CUBIC DISTANCE LAW FOR REMOTE-COULOMB MOBILITY

1. The result and its premises

Charges in or near a gate stack scatter the electrons of a channel from a distance. For a degenerate two-dimensional electron gas and a sheet of such charges at distance d, the mobility derived below is

μ = 2 g² e (kF d)³ / (π ħ N), in the limits kF d → ∞ and qTF d → ∞.

Conventions: SI units are used, and e is positive. The degeneracy g counts spin and valley together. The density n of electrons and the density N of remote charges are both per area. The absolute permittivity is ε. A Fourier component in the plane is U(q) = ∫ d²r exp(−i q·r) U(r), and q without an arrow is the magnitude of the wavevector.

Premises:

(a) The gas has zero thickness and lies at z = 0. Its g components are equally filled and have the same isotropic mass m, so that E = ħ²k²/(2m).
(b) The temperature enters through the limit kB T/EF → 0, where EF is the Fermi energy.
(c) The remote charges are +e or −e, lie at z = −d, are fixed, and have uncorrelated, uniformly distributed positions.
(d) One permittivity ε fills all space, so there are no image charges.
(e) The gas screens by linear response in the random-phase approximation.
(f) Scattering is treated in the Born approximation. It conserves spin and valley, and no other scattering mechanism acts.

Pause and predict: which of m, ε, n and d will survive in the final mobility? Write down your guess before going on.

2. The Fermi circle

Each component fills a circle of radius kF, and holds kF²/(4π) electrons per area. Hence

n = g kF²/(4π), kF = √(4πn/g).

The density of states per area and energy, summed over all components, is

D = dn/dEF = g m/(2πħ²).

3. The bare potential of one charge

Take a charge +e at z = −d above the origin of the plane. Its electrostatic potential φ(q, z) obeys Poisson's equation,

d²φ/dz² − q²φ = −(e/ε) δ(z + d).

The solution that decays on both sides is C exp(−q|z + d|). Its slope jumps by −2qC at the charge, and the equation requires a jump of −e/ε. So C = e/(2εq).

Pause and predict: how does the component at the gas depend on d?

Answer: at z = 0 it carries the factor exp(−qd). The potential energy of an electron is therefore

U₀(q) = ∓ e² exp(−qd)/(2εq),

with the upper sign for a positive remote charge. The sign will drop out when the matrix element is squared.

4. Screening by the gas

Let U(q) be the total potential energy, bare plus induced. First-order perturbation theory gives the induced electron density

δn(q) = U(q) g ∫ d²k/(2π)² (f_k − f_{k+q})/(E_k − E_{k+q}),

where f is the Fermi occupation and the integral is a principal value. In the term with f_{k+q}, replace k by −k − q. It then equals the term with f_k, and

δn(q) = −2g U(q) ∫ d²k/(2π)² f_k/(E_{k+q} − E_k).

With φ now the angle between k and q, the denominator is ħ²(q² + 2kq cos φ)/(2m). The angular integral needed is

A(k) = ∫₀^{2π} dφ/(q² + 2kq cos φ).

Substitute u = tan(φ/2), with φ taken from −π to π:

A(k) = ∫ 2 du/[(q² + 2kq) + (q² − 2kq)u²], u from −∞ to ∞.

For k < q/2 both coefficients are positive, and A = 2π/[q√(q² − 4k²)].

For k > q/2 the integrand is proportional to 1/(u₀² − u²), with u₀² = (2k + q)/(2k − q). Its antiderivative, ln|(u₀ + u)/(u₀ − u)|/(2u₀), vanishes at both infinities, and the contributions from the two sides of each pole cancel in the principal value. Hence A = 0.

Pause and predict: the largest momentum transfer on the Fermi circle is 2kF. What does A = 0 for k > q/2 imply for the response when q ≤ 2kF?

Answer: the states with k between q/2 and kF contribute nothing, so the radial integral stops at q/2 whatever kF is:

∫₀^{q/2} k dk/√(q² − 4k²) = q/4.

Collecting the factors,

δn = −U (g m/(π²ħ²)) (2π/q) (q/4) = −U g m/(2πħ²) = −D U, for q ≤ 2kF.

The induced electrons lie at z = 0 and add the potential energy e²δn/(2εq). Define

qTF = e²D/(2ε).

Then U = U₀ − (qTF/q)U, which gives U = U₀ q/(q + qTF). Since e²/(2ε qTF) = 1/D,

|U(q)| = (1/D) exp(−qd)/(1 + q/qTF).

For q much smaller than qTF, the strength of the potential is set by 1/D, and ε has disappeared from it.

5. From one charge to a random sheet

For a sample of area S, the matrix element between plane waves is (1/S) Σⱼ Uⱼ(q) exp(−i q·Rⱼ), where Rⱼ are the positions of the charges. In its squared magnitude, terms with two different charges average to zero for q ≠ 0, because the positions are independent and uniform. The NS remaining terms are equal and leave N|U(q)|²/S.

Fermi's golden rule then gives the rate from k to k′,

W(k→k′) = (2π/ħ) (N/S) |U(q)|² δ(E_k − E_k′), q = |k′ − k|.

6. From scattering to mobility

Pause and predict: should a collision that turns an electron through a small angle θ count fully in the mobility?

Answer: it counts with the weight 1 − cos θ. To see this, let a field in the x direction change the occupation by δf = C(k) cos φ_k, where φ_k is measured from x. Collisions conserve k, so they change δf at the rate

Σ_k′ W [C cos(φ_k + θ) − C cos φ_k] = −C cos φ_k Σ_k′ W (1 − cos θ).

The term with sin θ has cancelled because W is even in θ. The decay rate of δf is therefore

1/τ = Σ_k′ W(k→k′)(1 − cos θ).

Replace the sum by S∫d²k′/(2π)². There is no factor g here, since spin and valley are conserved. The energy delta function turns k′dk′ into m/ħ², and on the Fermi circle

1/τ = [N m/(2πħ³)] ∫₀^{2π} dθ |U(q)|² (1 − cos θ), q = 2kF sin(θ/2).

It remains to link τ to μ. In a field 𝓔 along x the force is −e𝓔, and the steady Boltzmann equation gives, to first order in the field,

δf = (e𝓔τ/ħ) ∂f⁰/∂kx.

For kB T/EF → 0, the derivative ∂f⁰/∂kx is −cos φ_k δ(k − kF), so τ is needed at kF alone. The mean velocity is

v = (g/n) ∫ d²k/(2π)² (ħkx/m) δf = −(e𝓔τ/m) g kF²/(4πn) = −e𝓔τ/m.

Thus μ = |v|/𝓔 = eτ/m.

7. One dimensionless integral

Introduce κ = kF d, b = qTF d and t = qd. Three relations convert the angular integral:

1 − cos θ = q²/(2kF²) = t²/(2κ²).

For θ from 0 to π, dθ = dt/[κ√(1 − t²/(4κ²))].

The range from π to 2π contributes the same amount, which gives a factor 2.

The rate becomes

1/τ = [N m/(2πħ³D²)] J/κ³,

J = ∫₀^{2κ} dt t² exp(−2t)/[(1 + t/b)² √(1 − t²/(4κ²))].

No limit in κ or b has been taken so far.

Pause and predict: one factor κ⁻³ stands outside J. Where did its three powers come from?

Answer: two come from the weight 1 − cos θ, which suppresses small angles. The third comes from dθ, because the range of angles reached with t of order one shrinks as 1/κ.

8. The limit of large distance

Let κ and b both go to infinity. Split J at t = κ.

For t ≤ κ the square root is at least √3/2, and 1/(1 + t/b)² is at most 1. The integrand is then bounded by (2/√3) t² exp(−2t), which is integrable. By dominated convergence this part tends to

∫₀^∞ t² exp(−2t) dt = 2/2³ = 1/4.

For κ ≤ t ≤ 2κ, use t² ≤ 4κ² and exp(−2t) ≤ exp(−2κ). The remaining integral of 1/√(1 − t²/(4κ²)) is at most πκ. This part is therefore at most 4πκ³ exp(−2κ), which tends to zero.

So J → 1/4. With D = g m/(2πħ²),

1/τ = [N m/(2πħ³)] [4π²ħ⁴/(g²m²)] [1/(4κ³)] = πħN/(2g² m κ³).

Multiplying τ by e/m removes the mass and gives the cubic law:

μ = 2 g² e (kF d)³/(πħN).

9. Compare with your first prediction

Both m and ε have cancelled, while n and d remain. The permittivity left when qTF became large compared with 1/d. The mass left because the rate is proportional to m/D², hence to 1/m, and μ = eτ/m supplies the compensating factor.

Pause and predict: at fixed n, d and N, does doubling g raise the mobility by a factor of 4?

Answer: no, because kF also depends on g. Inserting kF = √(4πn/g) gives

μ = 16 √(πg) e n^{3/2} d³/(ħN).

Doubling g therefore raises μ by √2. Doubling d raises it by 8, and doubling n at fixed N raises it by 2√2.

10. The first corrections

Large but finite κ and b leave corrections that follow from J. Expand its two slowly varying factors:

1/(1 + t/b)² = 1 − 2t/b + …, 1/√(1 − t²/(4κ²)) = 1 + t²/(8κ²) + …

The integrals of t³ exp(−2t) and t⁴ exp(−2t) from 0 to ∞ are 3/8 and 3/4. Hence

4J = 1 − 3/b + 3/(8κ²) + …

The mobility from the full integral is the cubic-law value divided by 4J:

μ_full = μ/(4J) = μ [1 + 3/b − 3/(8κ²) + …].

Pause and predict: why does finite b raise the mobility?

Answer: the factor 1/(1 + q/qTF)² in |U|² is below 1 for every q > 0, so keeping it lowers the scattering rate. The inverse square root exceeds 1 for 0 < q < 2kF and acts the other way.

11. Numerical illustration: strained Si on SiGe

Take a strained-Si channel on SiGe with g = 4, n = 10¹² cm⁻², d = 30 nm and T = 1 K. The sheet density of remote charges is assumed to be N = 10¹² cm⁻². The Fermi wavevector and the dimensionless distance are

kF = 0.177 nm⁻¹, κ = kF d = 5.32.

To evaluate screening and degeneracy, assume an in-plane mass of 0.2 electron masses. For the uniform dielectric, use the compiled static dielectric constant of Si, 11.7 (300 K, Ioffe Institute); its use for the whole stack at 1 K is a further assumption of the model. Then

qTF = 1.29 nm⁻¹, b = qTF d = 38.8,
EF = 5.98 meV, kB T/EF = 0.0144.

The zero-temperature expression is used at this small ratio. The cubic law gives

μ = 2.33 × 10⁶ cm²/(V s).

The integral J with the finite κ and b above gives

μ_full = 2.47 × 10⁶ cm²/(V s),

which is 6.3 percent above the cubic law. The two first corrections of section 10 predict 6.4 percent. These mobilities belong to the model with the assumed N; at fixed values of the other inputs, both scale as 1/N.

Towards small d the mobility from the full integral falls less steeply than the cubic law and ends up well above it, while at large d the two curves nearly coincide. Both are plotted against d for g = 4, n = 10¹² cm⁻² and N = 10¹² cm⁻², with the mass and permittivity assumed above; the vertical line marks kF d = 1.

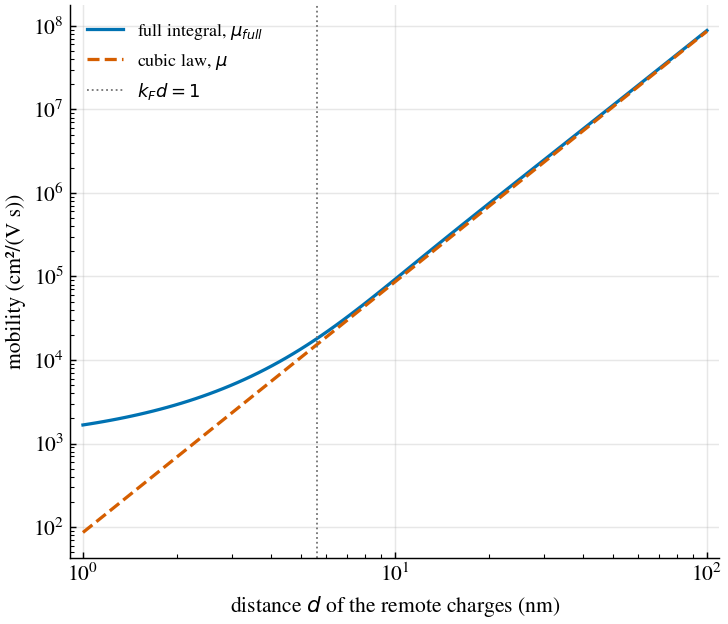

